Appendix A. The on-top pair density of Li⁺ inferred from the tail of the natural occupation numbers

A.1 Conventions and premises

Atomic units are used, with lengths in bohr and energies in hartree. Two nonrelativistic electrons move about a fixed point nucleus of charge Z. Their Hamiltonian H has a singlet ground state of energy E, whose real, symmetric spatial function ψ is normalised to 1. Read as an integral kernel, ψ has the eigenfunction expansion

ψ(r₁,r₂) = Σₙ λₙ φₙ(r₁)φₙ(r₂),  νₙ = λₙ²,  Σₙ νₙ = 1.  (A1)

The φₙ are the natural orbitals and the νₙ their occupation numbers per spin, in decreasing order. The index n counts spatial orbitals, each member of a degenerate set separately. The density for a spin-up electron at r₁ and a spin-down electron at r₂ is P↑↓ = ψ². With R = (r₁ + r₂)/2 and s = r₁ − r₂, its on-top value is P(R) = P↑↓(R,R).

Three premises are used, and ≃ denotes the leading order as n → ∞.

(i) The function ψ decays exponentially, and away from the nucleus it is a smooth function plus |s| times a smooth function.

(ii) This kink at s = 0 controls the small eigenvalues, the nuclear cusps adding nothing at leading order.

(iii) Weyl's rule applies: sums over orbitals of high index become integrals over position R and wave vector k with measure d³R d³k/(2π)³, and the kinetic energy of an orbital becomes k²/2.

A.2 The occupation law

The kinetic energy of relative motion is −∇², acting on s. Since ∇²|s| = 2/|s|, it cancels the repulsion 1/|s| if the nonsmooth part of ψ begins with ½ψ(R,R)|s|, which is Kato's cusp condition. The Fourier transform of 1/|s| is 4π/k², so that of |s| is −8π/k⁴ for k > 0. The symbol of the kernel ψ, meaning its transform with respect to s, therefore tends to −4πψ(R,R)/k⁴ at large k. The density matrix per spin is the square of this kernel and has the leading symbol 16π²P(R)/k⁸.

Orbitals with occupation above ν fill the region of phase space k < κ(R), where

κ(R) = [16π²P(R)/ν]^(1/8).  (A2)

Their number is n ≃ (1/(6π²)) ∫κ³ d³R. Solving for ν gives

νₙ ≃ (A/n)^(8/3),  A = √2 J/(3π^(5/4)),  J = ∫P^(3/8) d³R.  (A3)

A.3 Truncation at n orbitals

Let ψₙ be the sum of the first n terms of (A1), and τ = ψ − ψₙ the remainder. Summing (A3) over the omitted orbitals gives the lost norm,

wₙ = ⟨τ|τ⟩ ≃ (3/5) A^(8/3) n^(−5/3).  (A4)

Because (H − E)ψ = 0, the energy of the renormalised ψₙ lies above E by

ΔEₙ = ⟨τ|H − E|τ⟩/(1 − wₙ).

In each term of τ both electrons carry kinetic energy k²/2. The kinetic part of the numerator is thus the integral of k²·16π²P/k⁸ over k > κ, which equals (8/3)∫Pκ⁻³ d³R. Equations (A2) and (A3) give κ³ = 6π²nP^(3/8)/J, so this part falls as 1/n.

By Hardy's inequality each Coulomb term is bounded by a constant times ‖τ‖‖∇τ‖, which is of order n^(−4/3). The term Ewₙ is of order n^(−5/3). The kinetic part therefore leads:

ΔEₙ ≃ B/n,  B = 4JK/(9π²),  K = ∫P^(5/8) d³R.  (A5)

A.4 Data and model

The following values for Li⁺ (Z = 3) were made for this exercise and are rounded as the output of a calculation would be.

n | νₙ | ΔEₙ (hartree)
100 | 1.96 × 10⁻⁸ | 2.98 × 10⁻⁴
200 | 2.97 × 10⁻⁹ | 1.52 × 10⁻⁴
400 | 4.84 × 10⁻¹⁰ | 7.48 × 10⁻⁵
800 | 7.47 × 10⁻¹¹ | 3.77 × 10⁻⁵

The entries have independent relative standard errors, rounding included, of σ₁ = 0.02 for νₙ and σ₂ = 0.01 for ΔEₙ. The leading laws (A3) and (A5) are taken to hold at these n. The on-top density is assumed to have the form

P(R) = g (ζ⁶/π²) exp(−4ζ|R|).  (A6)

Here g measures the Coulomb hole: it is the ratio of P to the on-top density of two electrons in a normalised 1s orbital of exponent ζ. The unknowns are g, ζ and the contact density Q = ∫P d³R = ⟨δ(r₁ − r₂)⟩. The values inferred for them belong to this model and these data.

A.5 Inversion

For any q > 0, the model gives

∫P^q d³R = (gζ⁶/π²)^q π/(8q³ζ³).

Setting q = 3/8, 5/8 and 1, and writing C = A^(8/3), one obtains

C = C₀ g/ζ²,  B = B₀ g,  Q = gζ³/(8π),  (A7)

with the constants

A₀ = 2^(13/2)/(3⁴π) = 0.3557,
C₀ = A₀^(8/3) = 0.06351,
B₀ = 2¹⁴/(3⁵·5³·π²) = 0.05465.

The energies thus fix g, and the occupations then fix ζ. For positive B and C the solution is unique:

g = B/B₀,  ζ = [C₀B/(B₀C)]^(1/2).  (A8)

To first order, the relative error of an entry is the absolute error of its logarithm. Least squares on the logarithms, with the exponents held at −8/3 and −1, gives u = ln C and v = ln B as means over the four rows:

u = mean of ln(n^(8/3) νₙ),  v = mean of ln(nΔEₙ).

The squared residuals, each divided by its variance, sum to χ² = 4.8 for 6 degrees of freedom. The fitted amplitudes are C = 0.00415, A = 0.128 and B = 0.0301 hartree.

A.6 Propagation of errors

As means of four independent terms, u and v have standard errors σᵤ = σ₁/2 and σᵥ = σ₂/2, and they are uncorrelated. The logarithms of (A7) and (A8) are linear in u and v, so that

δ ln g = δv,
δ ln ζ = (δv − δu)/2,
δ ln Q = δ ln g + 3 δ ln ζ = (5δv − 3δu)/2.  (A9)

Squaring and averaging gives the relative standard errors:

for g, σᵥ = 0.0050;
for ζ, ½(σᵤ² + σᵥ²)^(1/2) = 0.0056;
for Q, ½(9σᵤ² + 25σᵥ²)^(1/2) = 0.020.

The shared δv gives ln g and ln ζ the covariance σᵥ²/2 and the correlation coefficient σᵥ/(σᵤ² + σᵥ²)^(1/2) = 0.45. The error of Q includes this covariance and is the largest of the three. The results are

g = 0.550 ± 0.003,
ζ = 2.901 ± 0.016 bohr⁻¹,
Q = 0.534 ± 0.010 bohr⁻³.

A factor common to a whole column shifts u or v and leaves χ² unchanged, so the residuals cannot reveal it. By (A9), multiplying all occupations by f leaves g unchanged and multiplies ζ by f^(−1/2) and Q by f^(−3/2). The fitted ζ lies 6.1 standard errors below Z, yet a common factor f = (Z/ζ)² = 1.07 in the occupations would account for the whole difference. Inserting spin-summed occupations, f = 2, would lower ζ by a factor √2.

The radial on-top density 4πR²P(R) of the model (A6), whose area is Q, is plotted against R = |R| for the fit and for these two rescalings of the occupations, all with g = 0.550. Dividing the occupations by 1.07 restores ζ = Z and raises Q from 0.534 to 0.591 bohr⁻³, while doubling them moves the peak outward and lowers Q to 0.189 bohr⁻³. The fitted area is about half of the 1.07 bohr⁻³ under the curve for two 1s electrons without repulsion, which has g = 1 and ζ = Z.

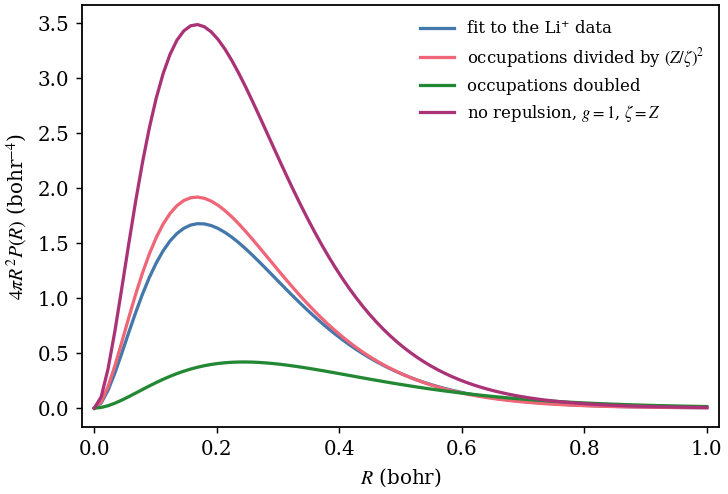

A bound on Q follows without the form (A6). The amplitudes A and B determine J and K through (A3) and (A5), and Hölder's inequality states that K ≤ J^(3/5)Q^(2/5). Hence

Q ≥ K^(5/2)/J^(3/2) = 0.220 ± 0.004 bohr⁻³.

This bound is proportional to B^(5/2)C^(−3/2), so it has the same relative error as the model value of Q.

A.7 Scaling with Z

Write ψ(r₁,r₂) = Z³Φ(Zr₁,Zr₂). Then Φ is the ground state for unit nuclear charge with the electron repulsion multiplied by 1/Z, and

∫P^q d³R = Z^(6q−3) ∫|Φ(x,x)|^(2q) d³x.

Thus J carries the factor Z^(−3/4) and K the factor Z^(3/4), and these cancel in B. As Z → ∞, Φ tends to exp(−|x₁| − |x₂|)/π. Assuming that it does so pointwise under a common exponential bound, the integrals converge to those of (A6) with g = 1 and ζ = Z. Taking n → ∞ first and Z → ∞ second gives

νₙ ≃ C₀ Z⁻² n^(−8/3),  wₙ ≃ (3/5) C₀ Z⁻² n^(−5/3),  ΔEₙ ≃ B₀/n.  (A10)

The Li⁺ data give an occupation amplitude Z²C/C₀ = 0.588 times, and an energy amplitude B/B₀ = 0.550 times, that of (A10). By (A5), a truncation error of 10⁻⁶ hartree requires about 3.0 × 10⁴ natural orbitals for the fitted Li⁺ model and 5.5 × 10⁴ in the limit of large Z. In that limit the norm lost at a given large n falls as Z⁻², while the energy lost is independent of Z.